\section*{Step noise in steady-state incremental-step programming}

\subsection*{One counter and a staircase}

\textbf{Student.} Suppose each programming pulse puts $m$ electrons into a memory cell on average. If they arrive independently, one pulse has variance $m$ and $j$ pulses have variance $jm$. How can the threshold voltage follow the gate staircase with a scatter that does not grow?

\textbf{Lecturer.} They do not arrive independently when each stored electron multiplies the injection rate by $e^{-a}$. The general statement, which we shall derive to leading order in $a\ll1$, is that in steady state the number $\Delta n$ gained in one pulse and the accumulated deviation $x$ from the staircase obey
\begin{equation}
\mathrm{Var}\,\Delta n=\frac{1-e^{-am}}{a},\qquad \mathrm{Var}\,x=\frac{1}{2a}.
\label{eq:general}
\end{equation}
We first solve a single counter with three basis functions, where both forms appear in closed form for every $a>0$.

\textbf{Student.} What are the premises of that model?

\textbf{Lecturer.} The cell has one storage node holding $n$ electrons, starting from $n=0$. Each electron raises the threshold voltage by $\delta$. Electrons enter one at a time as a Markov jump process, none leaves, and none enters between pulses. During a pulse with gate voltage $V_G(t)$ the entry rate is
\begin{equation}
\lambda=\lambda_0\exp\!\left(\frac{V_G(t)-n\delta}{V_0}\right),
\label{eq:rate}
\end{equation}
with constant $\lambda_0$ and $V_0$. Each pulse is a copy of the preceding one raised by $\Delta V$. The number of pulses is fixed beforehand, and averages $\langle\cdot\rangle$ run over repetitions of the whole sequence on identical cells. We define
\begin{equation}
a=\frac{\delta}{V_0},\qquad m=\frac{\Delta V}{\delta},\qquad \rho=e^{-am}=e^{-\Delta V/V_0},\qquad b=e^a-1.
\end{equation}
For single-level programming take a coarse step $\Delta V=1$~V. With the assumed model parameters $V_0=0.5$~V and $\delta=25$~mV, this gives $m=40$, $a=0.0500$, $b=0.0513$ and $\rho=0.135$.

\textbf{Student.} You have named $m$ without showing that the cell gains that many electrons. And your rate depends on time as well as on $n$, so the answer should depend on the pulse shape.

\textbf{Lecturer.} The rate is a function of time multiplied by $e^{-an}$, so a change of clock removes the time dependence. Let $\tau=\int\lambda_0e^{V_G/V_0}\,dt$, integrated over the pulses applied so far. Each pulse advances this clock $1/\rho$ times as far as the one before. After $k$ pulses it reads
\begin{equation}
\tau_k=\tau_1\,\frac{\rho^{-k}-1}{\rho^{-1}-1},
\label{eq:clock}
\end{equation}
so the shape, duration and starting height of the pulses enter through the single number $\tau_1$. The probability $P_n$ of holding $n$ electrons obeys
\begin{equation}
\frac{dP_n}{d\tau}=e^{-a(n-1)}P_{n-1}-e^{-an}P_n,\qquad P_{-1}=0.
\label{eq:master}
\end{equation}
The gain of $m$ per pulse has to come out of these two equations.

\subsection*{Three basis functions}

\textbf{Student.} Equation~\eqref{eq:master} has infinitely many states. The derivative of $\langle n\rangle$ is $\langle e^{-an}\rangle$, whose derivative contains $\langle e^{-2an}\rangle$, and the chain never closes. Where is the small model?

\textbf{Lecturer.} Take positive exponents instead, and put $u=e^{an}$. The rates in Eq.~\eqref{eq:master} do not exceed 1, so $n$ is bounded by a Poisson count of mean $\tau$, and all moments of $u$ are finite. A jump multiplies $u^j$ by $e^{ja}$ and occurs at the rate $1/u$. Hence
\begin{equation}
\frac{d\langle u^j\rangle}{d\tau}=(e^{ja}-1)\,\langle u^{j-1}\rangle .
\label{eq:moments}
\end{equation}
This chain runs downward and ends at $u^0=1$. Since $e^{2a}-1=b(b+2)$,
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}1\\ \langle u\rangle\\ \langle u^2\rangle\end{pmatrix}
=\begin{pmatrix}0&0&0\\ b&0&0\\ 0&b(b+2)&0\end{pmatrix}
\begin{pmatrix}1\\ \langle u\rangle\\ \langle u^2\rangle\end{pmatrix}.
\label{eq:three}
\end{equation}
A variance needs $u^2$, which brings in $u$, which brings in 1. These three functions therefore span the smallest closed space that contains the variance of $u$.

\textbf{Student.} The cube of that matrix vanishes, so its exponential stops at the quadratic term. Starting from a definite value $u_0$, after a clock interval $\Delta\tau$ I get
\begin{equation}
\langle u\rangle=u_0+b\,\Delta\tau,\qquad
\langle u^2\rangle=u_0^2+b(b+2)\left(u_0\,\Delta\tau+\tfrac12 b\,\Delta\tau^2\right).
\label{eq:solution}
\end{equation}
Both grow without limit, so I still see nothing bounded.

\textbf{Lecturer.} Your last bracket equals $(\langle u\rangle^2-u_0^2)/(2b)$. Subtracting $\langle u\rangle^2$ from the second moment then leaves
\begin{equation}
\mathrm{Var}\,u=\frac b2\left(\langle u\rangle^2-u_0^2\right).
\label{eq:varu}
\end{equation}
The relative variance of $u$ stays below $b/2$, and a relative change of $u$ corresponds to an absolute change of $n$.

For the initially empty cell $u_0=1$, and the mean after $k$ pulses is $U_k=1+b\tau_k$. Define the staircase level, in electrons, as $\ell_k=(\ln U_k)/a$. By Eq.~\eqref{eq:clock}, $U_k/U_{k+1}$ tends to $\rho$ for any $\tau_1>0$, so $\ell_{k+1}-\ell_k$ tends to $m$. Steady state means this limit of large $k$. If the first pulse is matched, meaning $b\tau_1=\rho^{-1}-1$, then $U_k=\rho^{-k}$ and $\ell_k=mk$ from the start.

\subsection*{The two variances in closed form}

\textbf{Student.} The deviation from the staircase is then $x_k=n_k-\ell_k$. Your three functions do not give its variance.

\textbf{Lecturer.} They give the variance of the same deviation read on a different scale,
\begin{equation}
y_k=\frac{e^{ax_k}-1}{e^a-1}=\frac{w_k-1}{b},\qquad w_k=\frac{u_k}{U_k}.
\label{eq:y}
\end{equation}
The variable $y$ increases with $x$, equals 0 on the staircase and equals 1 for one electron in excess. The ratio $y/x$ tends to 1 when both $a$ and $a|x|$ tend to zero. Its mean vanishes by construction, and Eq.~\eqref{eq:varu} gives
\begin{equation}
\mathrm{Var}\,y_k=\frac{1-U_k^{-2}}{2b}<\frac{1}{2b}.
\label{eq:vary}
\end{equation}
The bound holds after any number of pulses and is approached in steady state.

\textbf{Student.} Switching off the feedback should return my Poisson count, yet $1/(2b)$ diverges.

\textbf{Lecturer.} The order of the limits matters. At fixed $\tau$, the expression $[1-(1+b\tau)^{-2}]/(2b)$ tends to $\tau$ as $b\to0$, which is your Poisson variance. At fixed $b>0$, it saturates once $b\tau\gg1$.

For the gain per pulse we also need the correlation between pulses. The first of Eqs.~\eqref{eq:solution}, started after pulse $k$, says that $u_{k+j}$ has the conditional mean $u_k+U_{k+j}-U_k$. Divide by $U_{k+j}$ and take the steady state:
\begin{equation}
\langle y_{k+j}\mid y_k\rangle=\rho^j y_k,\qquad
\mathrm{Cov}(y_k,y_{k+j})=\frac{\rho^j}{2b}.
\label{eq:cov}
\end{equation}
On average a fraction $\rho$ of any deviation survives one pulse. The gain on this scale is $g_k=m+y_{k+1}-y_k$, with mean $m$. Its variance is twice the variance of $y$ minus twice the covariance at $j=1$. The steady-state results are
\begin{equation}
\mathrm{Var}\,g=\frac{1-e^{-am}}{b},\qquad \mathrm{Var}\,y=\frac{1}{2b},
\label{eq:closed}
\end{equation}
and no approximation has entered after the premises.

\textbf{Student.} I get a different step variance. If I start a pulse with $y_k=0$, Eq.~\eqref{eq:varu} gives $(1-\rho^2)/(2b)$.

\textbf{Lecturer.} That is the variance for a known starting point. For a general starting point the same equation gives $[1-\rho^2+2\rho(1-\rho)by_k]/(2b)$, whose average is your value. The conditional mean gain is $m-(1-\rho)y_k$, so a cell that is behind takes more charge and a cell that is ahead takes less. The spread of starting points adds the variance of this conditional mean, and the law of total variance gives
\begin{equation}
\frac{1-\rho^2}{2b}+\frac{(1-\rho)^2}{2b}=\frac{1-\rho}{b}.
\end{equation}

\textbf{Student.} Every pulse still contributes a positive variance. Why does the sum over many pulses not grow?

\textbf{Lecturer.} The gains are anticorrelated. Equation~\eqref{eq:cov} gives, for $j\ge1$,
\begin{equation}
\mathrm{Cov}(g_k,g_{k+j})=\frac{2\rho^j-\rho^{j-1}-\rho^{j+1}}{2b}=-\frac{(1-\rho)^2\rho^{j-1}}{2b}.
\end{equation}
Neighbouring gains thus have the correlation coefficient $-(1-\rho)/2$. Adding all the variances and covariances of $j$ consecutive gains yields
\begin{equation}
\mathrm{Var}\sum_{i=0}^{j-1}g_{k+i}=\frac{1-\rho^j}{b}.
\label{eq:sum}
\end{equation}
This saturates at twice $\mathrm{Var}\,y$, because the total gain is a difference of two deviations that become uncorrelated at large $j$.

\subsection*{Comparison with the general statement}

\textbf{Student.} Equation~\eqref{eq:closed} has $b$ in the denominators where Eq.~\eqref{eq:general} has $a$. They cannot both hold without approximation for the same quantity.

\textbf{Lecturer.} Equation~\eqref{eq:general} rests on one more premise, that the rate may be linearised across the fluctuations. Let $s$ be the noiseless path, with $ds/d\tau=e^{-as}$ and hence $e^{as}=1+a\tau$. It too advances by $m$ per pulse in steady state. The deviation $\xi=n-s$ differs from $x$ by a nonrandom amount, so the two have the same variance.

Now use $s$ as the clock. Per unit of $s$, the variable $\xi$ drifts down by 1 and jumps up by 1 at the rate $e^{-a\xi}$. Replacing that rate by $1-a\xi$ gives
\begin{equation}
\frac{d\langle\xi\rangle}{ds}=-a\langle\xi\rangle,\qquad
\frac{d\langle\xi^2\rangle}{ds}=1-a\langle\xi\rangle-2a\langle\xi^2\rangle .
\end{equation}
The stationary solution has mean zero and variance $1/(2a)$. By the first equation, a deviation decays on average by $e^{-am}$ while $s$ advances by $m$. The gain therefore has the variance $2(1-e^{-am})/(2a)$, and we have Eq.~\eqref{eq:general}.

\textbf{Student.} Our coarse step has $am=2.0$, and the rate changes by a factor of $7.39$ along the noiseless path during a flat pulse. How can you linearise that?

\textbf{Lecturer.} That change is contained in the path $s$, which we did not linearise. The expansion parameter is $a\xi$, whose standard deviation is $\sqrt{a/2}$. The premise is thus $a\ll1$, with no restriction on $am$. The closed forms \eqref{eq:closed} equal the general ones multiplied by $a/b$, which tends to 1 in that limit. The survival factor $\rho$ and the ratio $2(1-\rho)$ of the two variances are the same in both treatments.

For $am\ll1$ the step variance in Eq.~\eqref{eq:general} reduces to your Poisson value $m$. For $am\gg1$ it tends to $1/a$, independent of the number of electrons delivered.

\subsection*{Counting whole electrons}

\textbf{Student.} The threshold voltage is proportional to $n$, not to $y$. You have solved one variable without approximation and linearised the other. How large is the error in Eq.~\eqref{eq:general} for the count itself?

\textbf{Lecturer.} We can obtain the next term by expanding $ax=\ln w$ as a formal power series in $\epsilon=w-1$. The highest power of $\tau$ in the solution of Eq.~\eqref{eq:moments} gives the steady-state moments
\begin{equation}
\langle w^j\rangle=\prod_{i=1}^{j}\frac{(1+b)^i-1}{ib}.
\end{equation}
From these,
\begin{equation}
\langle\epsilon^2\rangle=\frac b2,\qquad
\langle\epsilon^3\rangle=\frac{5b^2}{6}+O(b^3),\qquad
\langle\epsilon^4\rangle=\frac{3b^2}{4}+O(b^3).
\end{equation}
The coefficient of $b^r$ in $\langle w^j\rangle$ is a polynomial in $j$ of degree at most $2r$, and $\langle\epsilon^p\rangle$ is the $p$th difference of $\langle w^j\rangle$ at $j=0$. Moments with $p\ge5$ therefore begin at $b^3$ or later. None of the moments depends on $k$, so the series for $\langle x\rangle$ does not either, and the mean gain is $m$.

Given $\epsilon$ after one pulse, the next $w$ has mean $1+\rho\epsilon$ and a variance fixed by Eq.~\eqref{eq:varu}. Expanding its logarithm about that mean gives
\begin{equation}
\langle\ln w_{k+1}\mid\epsilon\rangle=\ln(1+\rho\epsilon)-\frac b4\left[1-\frac{\rho^2(1+\epsilon)^2}{(1+\rho\epsilon)^2}\right]+O(b^2).
\end{equation}
Now take the covariance with $\ln w_k=\ln(1+\epsilon)$. The remainder acquires a further factor of $b$ in doing so, and through order $b^2$
\begin{equation}
\begin{aligned}
a^2\,\mathrm{Cov}(x_k,x_{k+1})={}&\rho\langle\epsilon^2\rangle-\tfrac12\rho(1+\rho)\langle\epsilon^3\rangle+\tfrac13\rho(1+\rho^2)\langle\epsilon^4\rangle\\
&+\tfrac14\rho^2\left(\langle\epsilon^4\rangle-\langle\epsilon^2\rangle^2\right)+\tfrac12b\rho^2(1-\rho)\langle\epsilon^2\rangle\\
={}&\frac{\rho b}{2}-\left(\frac{\rho}{6}+\frac{\rho^2}{24}\right)b^2 .
\end{aligned}
\end{equation}
With $b=a+a^2/2+\dots$, the covariance is $\rho/(2a)+\rho/12-\rho^2/24$. Setting $\rho=1$, which means no interval between the two readings, gives the variance. Through order $a^0$ the results are
\begin{equation}
\mathrm{Var}\,\Delta n=\frac{1-\rho}{a}+\frac{(1-\rho)^2}{12},\qquad
\mathrm{Var}\,x=\frac{1}{2a}+\frac{1}{24}.
\label{eq:series}
\end{equation}

\textbf{Student.} A formal series does not tell me what happens with two or four electrons per pulse. Can we compare it with Eq.~\eqref{eq:master} directly?

\textbf{Lecturer.} Keep $\Delta V$ and $V_0$, and take two model cells with the assumed values $\delta=0.25$~V and $\delta=0.5$~V. With a matched first pulse and integer $m$, the deviation $x$ is an integer. Measure it from the level at the start of a pulse, and rescale the clock so that the pulse has unit length. The rate out of state $x$ is then $(\rho^{-1}-1)e^{-ax}/b$ in every pulse.

One pulse is the exponential of the resulting bidiagonal rate matrix, followed by the relabelling $x\to x-m$. We keep the states $-5\le x\le12$, start at $x=0$ and apply 8 pulses, during which less than one part in $10^8$ of the probability leaves this window. The table gives the variance of the deviation at that point and of the gain in the next pulse.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $m=4$ & $m=2$\\
 & $a=0.50$ & $a=1.0$\\
\hline
$\mathrm{Var}\,y$, closed form \eqref{eq:closed} & 0.7707 & 0.2910\\
$\mathrm{Var}\,x$, general statement \eqref{eq:general} & 1.0000 & 0.5000\\
$\mathrm{Var}\,x$, series \eqref{eq:series} & 1.0417 & 0.5417\\
$\mathrm{Var}\,x$, master equation & 1.0417 & 0.5413\\
\hline
$\mathrm{Var}\,g$, closed form \eqref{eq:closed} & 1.3329 & 0.5032\\
$\mathrm{Var}\,\Delta n$, general statement \eqref{eq:general} & 1.7293 & 0.8647\\
$\mathrm{Var}\,\Delta n$, series \eqref{eq:series} & 1.7916 & 0.9270\\
$\mathrm{Var}\,\Delta n$, master equation & 1.7917 & 0.9266\\
\hline
\end{tabular}
\end{center}

The computed mean gains are $4.000$ and $2.000$, equal to $m$. In both cells the general statement lies above the closed form for $y$ and below the result for the integer count. The series agrees with the master equation to better than one percent in all four cases.

\subsection*{Coarse steps in volts}

\textbf{Student.} Then return to the cell with $m=40$. Does the distinction between the three treatments matter there?

\textbf{Lecturer.} The step variance is $16.86$ from the closed form, $17.29$ from the general statement and $17.36$ from the series. The corresponding variances of the deviation are $9.75$, $10.00$ and $10.04$. The series changes each general value by less than one percent, so we use Eq.~\eqref{eq:general}. Multiplying by $\delta^2$ converts it to threshold voltage:
\begin{equation}
\sigma_{\rm step}^2=\delta\,V_0\left(1-e^{-\Delta V/V_0}\right),\qquad
\sigma_{\rm dev}^2=\tfrac12\,\delta\,V_0 .
\label{eq:volts}
\end{equation}
The model cell has $\sigma_{\rm step}=104$~mV, against $\delta\sqrt m=158$~mV for independent arrivals. Its step variance is $0.432$ times the Poisson value, and neighbouring steps have the correlation coefficient $-0.432$. Over five pulses, Eq.~\eqref{eq:sum} with $b$ replaced by $a$ gives a standard deviation of $112$~mV for the total shift, where independent arrivals would give $354$~mV. The scatter about the staircase is $\sigma_{\rm dev}=79.1$~mV.

\textbf{Student.} Surely a finer staircase would reduce that scatter. What happens with steps of $0.1$~V?

\textbf{Lecturer.} The noise of one step falls to $47.6$~mV, and its variance is then $0.906$ times the Poisson value. Relative to the step, the noise rises from $10.4$\% to $47.6$\%. The scatter about the staircase is unchanged, since $\Delta V$ does not appear in $\sigma_{\rm dev}$. A finer step adds less noise per pulse and also removes a smaller fraction of the existing deviation. To reduce $\sigma_{\rm dev}$ in this model, one must reduce the product $\delta\,V_0$.

Equation~\eqref{eq:volts} covers fine and coarse steps alike, and the figure shows both standard deviations against $\Delta V$ for $\delta=25$~mV and $V_0=0.5$~V. The noise of one step follows the value $\delta\sqrt m$ for independent arrivals while $\Delta V\ll V_0$, and levels off at $\sqrt{\delta\,V_0}=112$~mV once $\Delta V\gg V_0$. The steady-state scatter about the staircase stays at $79.1$~mV throughout.

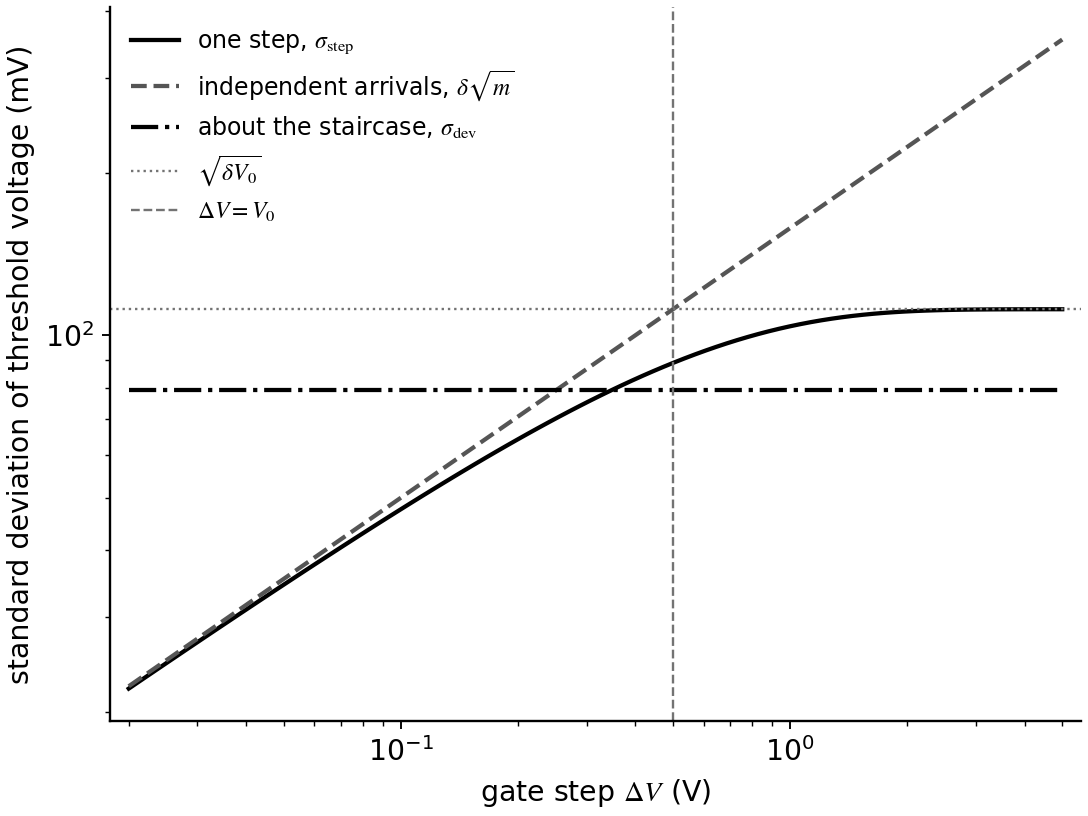

\textbf{Student.} Coarse steps reach a given threshold in fewer pulses. Is there time to reach the steady state at all?

\textbf{Lecturer.} With a matched first pulse, Eq.~\eqref{eq:vary} says that the variance of $y$ has reached the fraction $1-\rho^{2k}$ of its limit after $k$ pulses. One coarse pulse brings it to $98.2$\%, and one fine pulse to $33.0$\%. Since $\rho^{2k}=e^{-2k\Delta V/V_0}$, the approach is set by the total voltage climbed in units of $V_0$.

For a single programmed level, choose the pulse number so that the mean threshold ends one coarse step above the read level. In steady state that margin is $\Delta V/\sigma_{\rm dev}=12.6$ standard deviations for the model cell. Each further pulse adds $\Delta V$ to the margin and leaves $\sigma_{\rm dev}$ unchanged, under the premises of the rate law \eqref{eq:rate}, no charge loss, identical cells and a pulse number fixed independently of the stored charge.